## Question: How wide are the 180° stripe domains in an open-circuit ferroelectric film, prefactor included?

I am modelling a ferroelectric memory oxide as a free-standing slab, 500 nm thick, with its polar axis normal to the faces. The faces are clean: no electrodes, no adsorbed charge, vacuum on both sides. I want the slab to split into up and down stripes of equal width $w$.

I can argue that $w\propto\sqrt d$, because walls cost energy and so do stray fields. What is the factor in front, and how do the in-plane and out-of-plane permittivities enter it? Please show every step, so that I can check the factors of 2 and $\pi$.

---

## Answer

For stripes much narrower than the film is thick,

$$
w^2=\frac{\pi^3\varepsilon_0\left(1+\sqrt{\varepsilon_a\varepsilon_c}\right)s\,d}{7\,\zeta(3)\,P^2},
$$

where $s$ is the wall energy per wall area, $P$ the spontaneous polarization, and $\varepsilon_a,\varepsilon_c$ the relative permittivities in the plane and along the polar axis. The derivation solves the electrostatics at any thickness, takes the narrow-stripe limit, and then minimises the energy.

### 1. Premises and conventions

SI units are used. The film fills $|z|<d/2$ and is unbounded in $x$ and $y$. The stripes run along $y$ and alternate along $x$.

1. The spontaneous polarization is $\mathbf P_s=P f(x)\,\hat{\mathbf z}$, with $f=+1$ for $0<x<w$, $f=-1$ for $w<x<2w$, and period $2w$. $P$ is the zero-field value.
2. A field adds a linear polarization $\mathbf p$. Its energy cost per volume is $\tfrac12\,\mathbf p\cdot(\varepsilon_0\chi)^{-1}\mathbf p$, where $\chi=\varepsilon-1$ is positive and $\varepsilon=\mathrm{diag}(\varepsilon_a,\varepsilon_a,\varepsilon_c)$.
3. Walls are flat, parallel to $z$ and of zero thickness. Their energy per area $s$ does not depend on $w$.
4. There is no free charge and no applied field. Elastic energy is left out of the model.

The bulk energy of $\mathbf P_s$ is the same in up and down domains, so it does not depend on $w$ and drops out.

### 2. The electrostatic energy as a surface integral

The energy to minimise over $\mathbf p$ at fixed $w$ is

$$
U=\int\tfrac12\varepsilon_0E^2\,dV+\int\tfrac12\,\mathbf p\cdot(\varepsilon_0\chi)^{-1}\mathbf p\,dV .
$$

With no free charge, $\nabla\cdot(\varepsilon_0\mathbf E+\mathbf P_s+\mathbf p)=0$, and $\mathbf E=-\nabla\phi$. A variation $\delta\mathbf p$ therefore makes $\varepsilon_0\delta\mathbf E+\delta\mathbf p$ divergence-free. The integral of a gradient times a divergence-free field vanishes here, since the lateral boundary terms cancel by periodicity and the fields decay at large $|z|$. Hence

$$
\delta\int\tfrac12\varepsilon_0E^2\,dV=\int\varepsilon_0\mathbf E\cdot\delta\mathbf E\,dV=-\int\mathbf E\cdot\delta\mathbf p\,dV .
$$

Stationarity gives $\mathbf p=\varepsilon_0\chi\mathbf E$. This is a minimum, because $U$ is a convex quadratic function of $\mathbf p$. Inserting it,

$$
U=\tfrac12\int\mathbf E\cdot\mathbf D'\,dV,\qquad \mathbf D'=\varepsilon_0\varepsilon\mathbf E,\qquad \nabla\cdot\mathbf D'=-\nabla\cdot\mathbf P_s ,
$$

with $\varepsilon=1$ in the vacuum. Integration by parts turns this into one half of the integral of $\phi$ times the charge of $\mathbf P_s$. The walls are parallel to $\mathbf P_s$ and carry no charge. What remains is a sheet $\sigma(x)=Pf(x)$ on the top face and $-\sigma(x)$ on the bottom face.

The potential is odd in $z$, so both faces contribute equally. Per film area, with $\langle\cdot\rangle$ the average over $x$,

$$
u_{\rm el}=2\cdot\tfrac12\left\langle\sigma\,\phi(z=d/2)\right\rangle=\left\langle\sigma\,\phi(z=d/2)\right\rangle .
$$

### 3. The potential

The Fourier series of the square wave is

$$
\sigma(x)=\sum_{n\ \rm odd}\sigma_n\sin k_nx,\qquad \sigma_n=\frac{4P}{n\pi},\qquad k_n=\frac{n\pi}{w}.
$$

It has no constant term because the stripes have equal widths.

Away from the faces, $\varepsilon_a\partial_x^2\phi+\varepsilon_c\partial_z^2\phi=0$ in the film and $\nabla^2\phi=0$ in the vacuum. For harmonic $n$, the odd, continuous and decaying solution is

$$
\phi_n=A_n\sin k_nx\;\frac{\sinh\kappa_nz}{\sinh(\kappa_nd/2)}\quad(|z|<d/2),\qquad \kappa_n=k_n\sqrt{\varepsilon_a/\varepsilon_c},
$$

$$
\phi_n=A_n\sin k_nx\;e^{-k_n(z-d/2)}\quad(z>d/2),
$$

with the opposite sign of the mirrored potential below the film.

At the top face, $D'_z$ just above minus $D'_z$ just below equals $\sigma$:

$$
\varepsilon_0k_nA_n+\varepsilon_0\varepsilon_c\kappa_nA_n\coth\frac{\kappa_nd}{2}=\sigma_n .
$$

Since $\varepsilon_c\kappa_n=k_n\sqrt{\varepsilon_a\varepsilon_c}$, define $g=\sqrt{\varepsilon_a\varepsilon_c}$. Then

$$
A_n=\frac{\sigma_n}{\varepsilon_0k_n\left[1+g\coth(n\tau)\right]},\qquad \tau=\frac{\pi d}{2w}\sqrt{\frac{\varepsilon_a}{\varepsilon_c}} .
$$

### 4. The energy at any thickness

The average of $\sin^2k_nx$ is $\tfrac12$, and different harmonics are orthogonal. So

$$
u_{\rm el}=\tfrac12\sum_{n\ \rm odd}\sigma_nA_n
=\frac{8P^2w}{\pi^3\varepsilon_0}\sum_{n\ \rm odd}\frac{1}{n^3\left[1+g\coth(n\tau)\right]} .
$$

The factor is $\tfrac12\cdot\frac{16P^2}{n^2\pi^2}\cdot\frac{w}{n\pi\varepsilon_0}$.

### 5. Narrow stripes

For fixed permittivities, $w/d\to0$ means $\tau\to\infty$ and $\coth(n\tau)\to1$. The two faces decouple. The remaining sum is the full zeta series minus its even terms:

$$
\sum_{n\ \rm odd}\frac1{n^3}=\zeta(3)-\frac{\zeta(3)}{8}=\frac{7\zeta(3)}{8}.
$$

Thus

$$
u_{\rm el}\to Bw,\qquad B=\frac{7\zeta(3)P^2}{\pi^3\varepsilon_0(1+g)} .
$$

The error can be bounded. Because $1<\coth(n\tau)\le\coth\tau$,

$$
(1-\delta)\,Bw<u_{\rm el}<Bw,\qquad \delta=\coth\tau-1=\frac{2}{e^{2\tau}-1}.
$$

The lower bound follows from $1-\frac{1+g}{1+g\coth\tau}=\frac{g(\coth\tau-1)}{1+g\coth\tau}<\coth\tau-1$.

### 6. Adding the walls and minimising

There is one wall per length $w$ along $x$, and each has area $d$ per unit length along $y$. The wall energy per film area is $sd/w$. In the narrow-stripe limit the total is

$$
u(w)=\frac{sd}{w}+Bw=\left(\sqrt{\frac{sd}{w}}-\sqrt{Bw}\right)^2+2\sqrt{Bsd}.
$$

The square vanishes at one positive width, $w_0=\sqrt{sd/B}$. Inserting $B$,

$$
\boxed{\,w_0^2=\frac{\pi^3\varepsilon_0\left(1+\sqrt{\varepsilon_a\varepsilon_c}\right)s\,d}{7\,\zeta(3)\,P^2}\,}
$$

At this width the wall and field energies are equal, and $u(w_0)=2sd/w_0$.

The result can be written $w_0=\sqrt{\ell d}$, with the length

$$
\ell=\frac{\pi^3\varepsilon_0(1+g)s}{7\zeta(3)P^2}.
$$

Hence $w_0/d=\sqrt{\ell/d}$, and the narrow-stripe premise is self-consistent when $d\gg\ell$ at fixed permittivities.

### 7. Could a much wider stripe have lower energy?

No, provided $\delta$ evaluated at $w=3w_0$ is below $1/3$. To see this, return to the energy at any thickness.

With $y=n\tau$, each term of $u_{\rm el}$ is proportional, at fixed $n$, to $1/(y+g\,y\coth y)$. The denominator grows with $y$, since

$$
\frac{d}{dy}(y\coth y)=\frac{\sinh2y-2y}{2\sinh^2y}>0 .
$$

As $y\propto1/w$, $u_{\rm el}$ grows with $w$. For every $w\ge3w_0$ it is therefore larger than $(1-\delta)\,3Bw_0$, which exceeds $2Bw_0$. The total energy at $w_0$ is below $2Bw_0$, so the minimum lies at $w<3w_0$.

There, write $x=w/w_0$ and keep $\delta$ at its value for $3w_0$, which is its largest in this range. At the minimum,

$$
(1-\delta)Bw_0\left(x+\frac1x\right)<2Bw_0
\quad\Longrightarrow\quad
\frac{(x-1)^2}{x}<\frac{2\delta}{1-\delta}.
$$

With $x<3$ this gives $|x-1|<\sqrt{6\delta/(1-\delta)}$. The minimum of the full energy tends to $w_0$ as $\delta\to0$.

### 8. Numbers for your slab

Take the thickness $d=$ 500 nm and these assumed parameters of a model ferroelectric oxide:

| Assumed quantity | Value |
|---|---|
| spontaneous polarization $P$ | 0.5 C/m² |
| in-plane relative permittivity $\varepsilon_a$ | 80 |
| out-of-plane relative permittivity $\varepsilon_c$ | 30 |
| wall energy $s$ | 0.1 J/m² |

They give $1+\sqrt{\varepsilon_a\varepsilon_c}=$ 50.0 and $\ell=$ 0.652 nm. The stripe width is then

$$w_0=\sqrt{\ell d},$$

which equals **18.1 nm**, so the full up-down period is 36.1 nm.

The ratio $w_0/d$ is 0.0361. At three times the stripe width, $\delta$ is 5.5 × 10⁻²¹, which meets the condition of section 7. The full energy then has its minimum within a relative distance of 1.8 × 10⁻¹⁰ from $w_0$. Walls and stray fields each contribute 2.77 J/m² of film area. These values belong to the model slab with the assumed parameters.

How strongly does the energy favour the width $w_0$? The plot shows the wall energy, the narrow-stripe field energy and their sum against $w$, with $d=$ 500 nm and the tabulated $P$, $\varepsilon_a$, $\varepsilon_c$ and $s$ held fixed. The sum has a shallow minimum where the two contributions cross: stripes half or twice as wide as $w_0$ cost only 25% more energy.

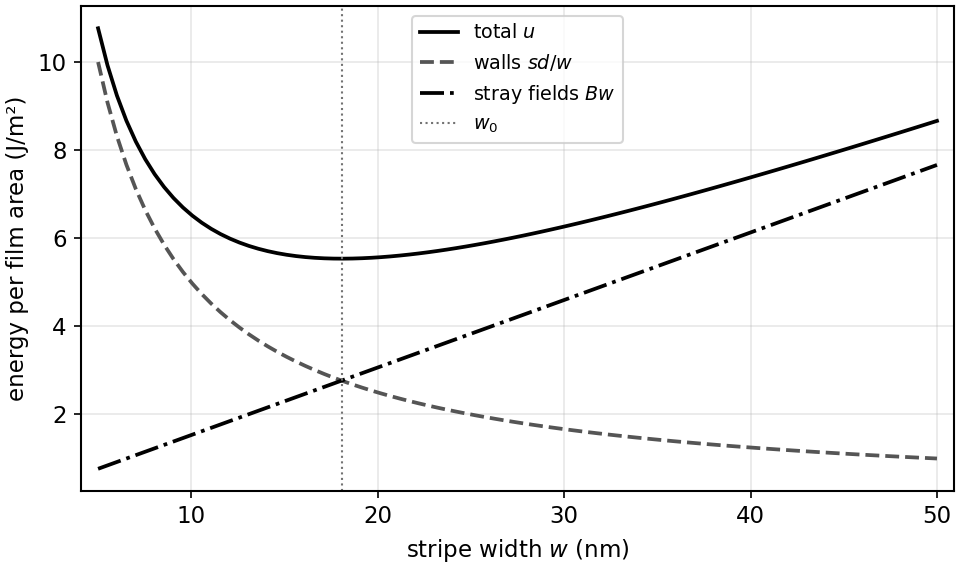

